# Thermal runaway threshold at an acoustic filter band edge

**Problem.** A continuous tone of frequency $f$ and incident power $P_{\rm in}$ drives the transmit port of a duplexer. The absorbed power heats the acoustic filter, and the heating moves the filter response along the frequency axis. Find the condition under which a steady state is stable, locate the runaway threshold for a smooth absorption edge, and evaluate it for a model surface-acoustic-wave (SAW) duplexer.

## 1. Premises and conventions

**P1. Absorbed fraction.** At a fixed temperature the duplexer is a linear passive three-port with matched source and loads. Port 1 is driven, and the power leaving port $j$ is $|S_{j1}|^2P_{\rm in}$. By conservation of energy the absorbed fraction is

$$D=1-\sum_{j=1}^{3}|S_{j1}|^2,\qquad 0\le D\le 1 .$$

All of the absorbed power $DP_{\rm in}$ becomes heat in the filter.

**P2. Thermal model.** The filter has a single temperature $T=T_a+\theta$, where $T_a$ is the fixed temperature of the heat sink. Its heat capacity is $C$, and heat flows to the sink at the rate $\theta/R_{\rm th}$. Both $C$ and $R_{\rm th}$ are positive constants, and $\tau=R_{\rm th}C$ is the thermal time constant.

**P3. Rigid shift.** A temperature rise $\theta$ moves every feature of the response by the same amount $f_0\kappa\theta$ and leaves its shape unchanged. Here $f_0$ is a fixed reference frequency and $\kappa\equiv\mathrm{TCF}$ is the constant temperature coefficient of frequency, so $\kappa<0$ means that heating moves the response downward. If $D_0$ is the absorbed fraction at $T_a$,

$$D(f,\theta)=D_0(x),\qquad x=f-f_0\kappa\theta . \tag{1}$$

The minus sign follows because a feature located at $x=f_e$ must appear at $f=f_e+f_0\kappa\theta$. The function $D_0$ is smooth, and primes denote derivatives with respect to the argument.

**P4. Slow perturbations.** The electrical and acoustic fields take the steady values that belong to the instantaneous temperature, so (1) holds at each instant. The drive quantities $f$ and $P_{\rm in}$ are held fixed while a perturbation evolves.

A steady state is called stable if every sufficiently small temperature perturbation stays small and decays to zero.

## 2. Heat balance and steady states

The stored heat changes at the rate of absorption minus the rate of loss:

$$C\frac{d\theta}{dt}=P_{\rm in}D_0(f-f_0\kappa\theta)-\frac{\theta}{R_{\rm th}} .$$

Multiplication by $R_{\rm th}$ gives

$$\tau\frac{d\theta}{dt}=\Phi(\theta),\qquad \Phi(\theta)=R_{\rm th}P_{\rm in}D_0(f-f_0\kappa\theta)-\theta . \tag{2}$$

A steady state $\theta_*$ is a zero of $\Phi$:

$$\theta_*=R_{\rm th}P_{\rm in}D_0(x_*),\qquad x_*=f-f_0\kappa\theta_* . \tag{3}$$

The frequency $x_*$ is the **heated operating point**: the point of the unheated curve that the shift has brought under the drive tone.

Since $0\le D_0\le1$, we have $\Phi(0)\ge0$ and $\Phi(R_{\rm th}P_{\rm in})\le0$. By the intermediate value theorem there is at least one steady state between these temperatures, and a solution that starts between them cannot leave. A solution of (2) cannot cross a zero of $\Phi$, so it moves monotonically to the nearest steady state in the direction given by the sign of $\Phi$. Runaway in this model is therefore a finite jump from one steady state to another.

## 3. Linear stability

Put $\theta=\theta_*+\delta$. By (1) the operating point becomes $x_*-f_0\kappa\delta$, and Taylor's theorem gives

$$D_0(x_*-f_0\kappa\delta)=D_0(x_*)-f_0\kappa D_0'(x_*)\,\delta+O(\delta^2).$$

Insert this in (2). The terms independent of $\delta$ cancel by (3), which leaves

$$\tau\frac{d\delta}{dt}=(G-1)\,\delta+O(\delta^2),\qquad G=-R_{\rm th}P_{\rm in}f_0\kappa\,D_0'(x_*) . \tag{4}$$

The pure number $G$ is the thermal loop gain. A rise $\delta$ displaces the operating point by $-f_0\kappa\delta$. This changes the absorbed power by $-P_{\rm in}f_0\kappa D_0'\delta$, and that change would sustain a temperature rise $G\delta$.

The linearised equation has the solution

$$\delta(t)=\delta(0)\,e^{(G-1)t/\tau}. \tag{5}$$

For $G\ne1$ and sufficiently small $\delta$ the linear term in (4) fixes the sign of $d\delta/dt$, so the higher terms cannot change the verdict. The steady state is **stable** if

$$\boxed{\,G=-R_{\rm th}P_{\rm in}f_0\,\mathrm{TCF}\,\left.\frac{dD_0}{df}\right|_{x_*}<1\,} \tag{6}$$

and **unstable** if $G>1$. The heat capacity sets the time scale in (5) but does not enter (6).

For $\kappa<0$ the gain is positive where absorption rises with frequency: heating pulls such an edge down toward the tone, and the absorption increases. Where absorption falls with frequency, $G$ is negative and the state is stable at any power. For $\kappa>0$ the two slopes exchange roles.

### Which slope enters

Differentiate (3) with respect to $P_{\rm in}$ at fixed $f$, and then with respect to $f$ at fixed $P_{\rm in}$. In each case the dependence of $x_*$ on $\theta_*$ contributes $G$ times the derivative being sought. Collecting terms gives

$$\frac{\partial\theta_*}{\partial P_{\rm in}}=\frac{R_{\rm th}D_0(x_*)}{1-G},\qquad \frac{\partial\theta_*}{\partial f}=\frac{R_{\rm th}P_{\rm in}D_0'(x_*)}{1-G}. \tag{7}$$

It follows that $\partial x_*/\partial f=1+G/(1-G)=1/(1-G)$. A sweep slow enough to reach thermal equilibrium at every frequency thus has the slope

$$\frac{\partial}{\partial f}D_0(x_*)=\frac{D_0'(x_*)}{1-G}. \tag{8}$$

The slope in (6) is the numerator of (8), that is, the slope at constant temperature taken at the heated operating point. As $G$ approaches 1 from below, the responses (7) and (8) and the recovery time $\tau/(1-G)$ all diverge.

## 4. The marginal case and the threshold

At $G=1$ the linear term vanishes, and the expansion of (2) must be carried further:

$$\tau\frac{d\delta}{dt}=A\delta^2+B\delta^3+O(\delta^4),$$

$$A=\tfrac12R_{\rm th}P_{\rm in}(f_0\kappa)^2D_0''(x_*),\qquad B=-\tfrac16R_{\rm th}P_{\rm in}(f_0\kappa)^3D_0'''(x_*). \tag{9}$$

If $A\ne0$, then $d\delta/dt$ has the same sign on both sides of the steady state. A perturbation with the sign of $A$ grows, and the state is not stable. If $A=0$ and $B<0$, perturbations of both signs decay. Hence $G<1$ is sufficient for stability and $G\le1$ is necessary. Wherever $D_0''(x_*)\ne0$, the strict inequality (6) is both necessary and sufficient.

Now take $A\ne0$ and change the power by a small amount $\varepsilon$. Here $D_0(x_*)>0$, because a zero of the non-negative function $D_0$ would be a minimum with zero slope, contrary to $G=1$. To leading order, with $\delta^2$ of the order of $\varepsilon$,

$$\tau\frac{d\delta}{dt}=R_{\rm th}D_0\,\varepsilon+A\delta^2,\qquad \delta_*=\pm\sqrt{-\frac{R_{\rm th}D_0\,\varepsilon}{A}} . \tag{10}$$

For $\varepsilon/A<0$ there are two nearby steady states. They have $G-1=2\delta_*A$ to leading order, so one is stable and the other unstable. They merge at $\varepsilon=0$ and are absent for $\varepsilon/A>0$. Such a point is called a fold. If $D_0''>0$, the pair disappears as the power rises, and then $d\delta/dt>0$: this is the **runaway threshold**. If $D_0''<0$, the pair disappears as the power falls, and the filter cools to a lower state.

To locate a fold at fixed $f$, note from (3) that $x_*-f=-f_0\kappa R_{\rm th}P_{\rm in}D_0(x_*)$. The gain can therefore be written as $G=(x_*-f)D_0'/D_0$. Setting $G=1$ gives the operating point $x_t$ and the power $P_t$ at the fold:

$$D_0(x_t)=(x_t-f)\,D_0'(x_t),\qquad P_t=-\frac{1}{R_{\rm th}f_0\kappa\,D_0'(x_t)} . \tag{11}$$

The first equation says that the tangent to $D_0$ at $x_t$ meets the frequency axis at the drive frequency. A solution describes a physical state when it gives $P_t>0$.

## 5. Several thermal time constants

The criterion survives if P2 is replaced by a sum of thermal modes,

$$\theta=\sum_i\theta_i,\qquad \tau_i\frac{d\theta_i}{dt}=R_iP_{\rm in}D_0(x)-\theta_i ,$$

with finitely many $R_i>0$ and $\tau_i>0$, and with $\sum_iR_i=R_{\rm th}$. Summing the steady equations gives (3) again. Linearisation gives $\tau_i\,d\delta_i/dt=(G/R_{\rm th})R_i\sum_j\delta_j-\delta_i$. With $v_i=\sqrt{R_i/\tau_i}$ and $\delta_i=v_iy_i$ this becomes

$$\frac{dy_i}{dt}=-\frac{y_i}{\tau_i}+\frac{G}{R_{\rm th}}\,v_i\sum_jv_jy_j .$$

The coefficient matrix is real and symmetric, so all its eigenvalues $\lambda$ are real. An eigenvector with $\lambda\ge0$ obeys

$$y_i=\frac{G}{R_{\rm th}}\,\frac{v_i}{\lambda+1/\tau_i}\sum_jv_jy_j ,$$

and the sum cannot vanish, since every $y_i$ would then be zero. Multiply by $v_i$, sum over $i$ and cancel the common factor:

$$1=\frac{G}{R_{\rm th}}\sum_i\frac{R_i}{1+\lambda\tau_i} . \tag{12}$$

For $G\le0$ there is no root with $\lambda\ge0$. For $G>0$ the right side decreases monotonically from $G$ at $\lambda=0$ toward zero. A positive root, and with it a growing mode, therefore exists for $G>1$, while all eigenvalues are negative for $G<1$. This is criterion (6) with the total thermal resistance. The remaining sections use the single temperature of P2.

## 6. A smooth absorption edge

Take $\kappa<0$ and write $a=-f_0\kappa>0$ for the downward shift per kelvin. Model the upper edge of the passband by a logistic step of centre $f_e$ and width parameter $w>0$:

$$D_0(x)=D_b+\Delta D\,\sigma(u),\qquad \sigma(u)=\frac{1}{1+e^{-u}},\qquad u=\frac{x-f_e}{w} . \tag{13}$$

The passband absorption $D_b$ and the step height $\Delta D$ are positive, with $D_b+\Delta D\le1$. Differentiation gives $\sigma'=\sigma(1-\sigma)=1/[4\cosh^2(u/2)]$ and $\sigma''=\sigma'(1-2\sigma)$. Define

$$u_0=\frac{f-f_e}{w},\qquad \beta=\frac{D_b}{\Delta D},\qquad p=\frac{aR_{\rm th}P_{\rm in}\Delta D}{w} .$$

Then $u=u_0+a\theta/w$, and multiplying (2) by $a/w$ gives

$$\tau\frac{du}{dt}=u_0-u+p\,[\beta+\sigma(u)],\qquad G=p\,\sigma(1-\sigma). \tag{14}$$

### Lowest power that allows a jump

The steady states solve $u_0=g(u)$, where $g(u)=u-p(\beta+\sigma)$ and $g'=1-G$. The product $\sigma(1-\sigma)$ has its maximum $1/4$ at $u=0$, so $G\le p/4$. For $p<4$ the function $g$ increases everywhere, and every drive frequency has a single, stable steady state. The limit $p=4$ defines the critical power

$$P_c=\frac{4w}{R_{\rm th}f_0|\kappa|\,\Delta D},\qquad p=\frac{4P_{\rm in}}{P_c} . \tag{15}$$

At $p=4$ the marginal state $u=0$ occurs for $u_0=-(2+4\beta)$. There the right side of (14) equals $2\tanh(u/2)-u=-u^3/12+O(u^5)$, which is the stable marginal case $A=0$, $B<0$ of (9).

### Frequency sweep at fixed power

For $p>4$ the condition $G=1$ is the quadratic equation $\sigma(1-\sigma)=1/p$. Its solutions are

$$\sigma_\pm=\frac{1\pm r}{2},\qquad u_\pm=\pm2\tanh^{-1}r,\qquad r=\sqrt{1-\frac4p} .$$

The function $g$ rises for $u<u_-$, falls between $u_-$ and $u_+$, and rises for $u>u_+$. For $g(u_+)<u_0<g(u_-)$ there are consequently three steady states: a stable cool one, an unstable middle one and a stable hot one.

On an upward sweep the cool state ends at $u_0=g(u_-)$, and on a downward sweep the hot state ends at $u_0=g(u_+)$. Inserting $\sigma_\pm$ and $u_\pm$ gives the two jump frequencies, with the upper sign for $f_\uparrow$:

$$\frac{f_{\uparrow,\downarrow}-f_e}{w}=-p\left(\beta+\frac12\right)\pm\left(\frac{pr}{2}-2\tanh^{-1}r\right). \tag{16}$$

Their difference is the width of the hysteresis loop,

$$f_\uparrow-f_\downarrow=w\,(pr-4\tanh^{-1}r). \tag{17}$$

### Power sweep at fixed frequency

For the edge (13), the tangent condition (11) reads

$$u_0=U(u),\qquad U(u)=u-\frac{\beta+\sigma}{\sigma(1-\sigma)} . \tag{18}$$

Its derivative is

$$U'=\frac{(\beta+\sigma)\,\sigma''}{(\sigma')^2}=\frac{(\beta+\sigma)(1-2\sigma)}{\sigma(1-\sigma)} .$$

Thus $U$ rises for $u<0$, reaches the maximum $U(0)=-(2+4\beta)$ and falls for $u>0$. It tends to $-\infty$ at both ends. If $u_0>-(2+4\beta)$, equation (18) has no root, and the temperature rises continuously with power.

If $u_0<-(2+4\beta)$, there are two roots $u_\uparrow<0<u_\downarrow$. The curvature $D_0''$ is positive at the first and negative at the second. By Section 4 the first is the runaway threshold and the second is the point of return to the cool state. The second equation of (11), together with (15), gives the powers

$$P_{\uparrow}=P_c\cosh^2\frac{u_\uparrow}{2},\qquad P_{\downarrow}=P_c\cosh^2\frac{u_\downarrow}{2} . \tag{19}$$

## 7. Numerical illustration

Consider a model of the transmit filter of a LiTaO$_3$ SAW duplexer that obeys P1–P4 and (13). It is driven with 1 W at 1995 MHz. All parameters in the table are assumed, so the results describe this model and are not properties of LiTaO$_3$ or of a particular device.

| Assumed parameter | Value |
|---|---|
| Reference frequency and edge centre, $f_0=f_e$ | 2000 MHz |
| Temperature coefficient $\kappa$ | -4 × 10⁻⁵ K$^{-1}$ |
| Thermal resistance $R_{\rm th}$ | 200 K/W |
| Passband absorption $D_b$ | 0.1 |
| Step height $\Delta D$ | 0.5 |
| Width parameter $w$ | 1 MHz |

**Critical power.** The response moves down by $a=$ 80 kHz/K. The reduced parameters are $u_0=$ −5, $\beta=$ 0.200 and $p=$ 8. Equation (15) gives $P_c=$ 0.500 W, which is below the drive power.

**Frequency window.** By (16), the jumps at this power occur at $f_\downarrow-f_e=$ −6.67 MHz and $f_\uparrow-f_e=$ −4.53 MHz. The loop (17) is 2.13 MHz wide. The drive, at $f-f_e=$ −5 MHz, lies inside this window, so there are three steady states.

**Steady states.** Solving (3) and evaluating (6) at each root gives:

| State | $\theta_*$ (K) | $x_*-f_e$ (MHz) | $D_0(x_*)$ | $G$ | Verdict |
|---|---|---|---|---|---|
| Cool | 24.6 | −3.03 | 0.123 | 0.351 | stable |
| Middle | 54.5 | −0.642 | 0.272 | 1.81 | unstable |
| Hot | 119 | 4.51 | 0.595 | 0.0858 | stable |

Switched on at the sink temperature, the filter warms monotonically to the cool state. A disturbance that carries $\theta$ above the middle value of 54.5 K sends it to the hot state, where it remains.

**The slope must be taken hot.** Evaluating the slope at the unheated point $x=f$ would give a gain of 0.0532, which is below 1 and misses the unstable state. Scaling that gain to 1 would put the threshold at 18.8 W, more than ten times the threshold found next.

**Threshold.** The roots of (18) are $u_\uparrow=$ −1.98 and $u_\downarrow=$ 1.42. Equation (19) then gives the runaway threshold $P_\uparrow=$ 1.17 W and the return power $P_\downarrow=$ 0.798 W.

The cool state at 1 W is therefore stable, but a slow power increase of 17 percent brings its loop gain to 1. The temperature rise then jumps from 37.7 K to 141 K. Restoring the drive to 1 W leaves the filter in the hot state; it returns to the cool branch when the power is lowered below 0.798 W.

The plot below shows the power $P_{\rm in}=\theta_*/[R_{\rm th}D_0(x_*)]$ that sustains a steady rise $\theta_*$ according to (3), with the assumed parameters of the table. At $f=$ 1995 MHz the curve crosses the drive power of 1 W at the three steady states, and its falling part, between the maximum $P_\uparrow$ and the minimum $P_\downarrow$, is the unstable branch with $G>1$. At the critical detuning, $f-f_e=-(2+4\beta)w=$ −2.8 MHz, the two folds merge into a horizontal inflection at $P_c=$ 0.500 W and the jump disappears.

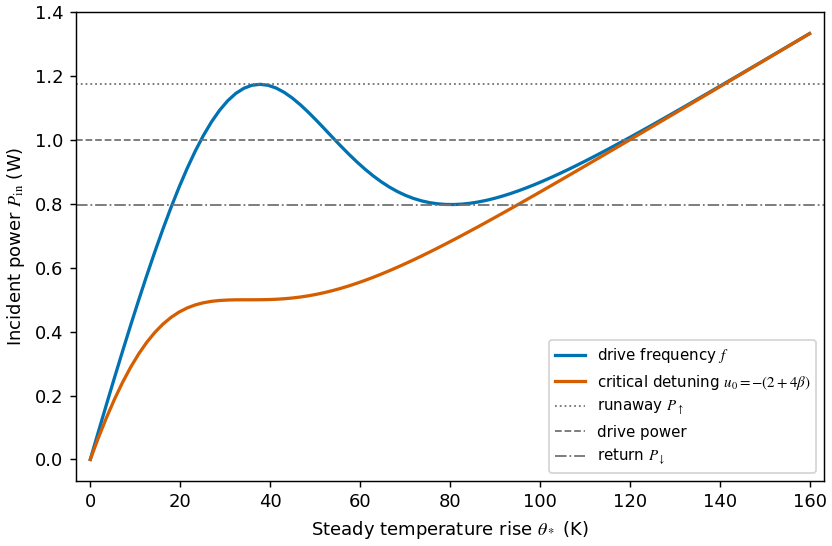

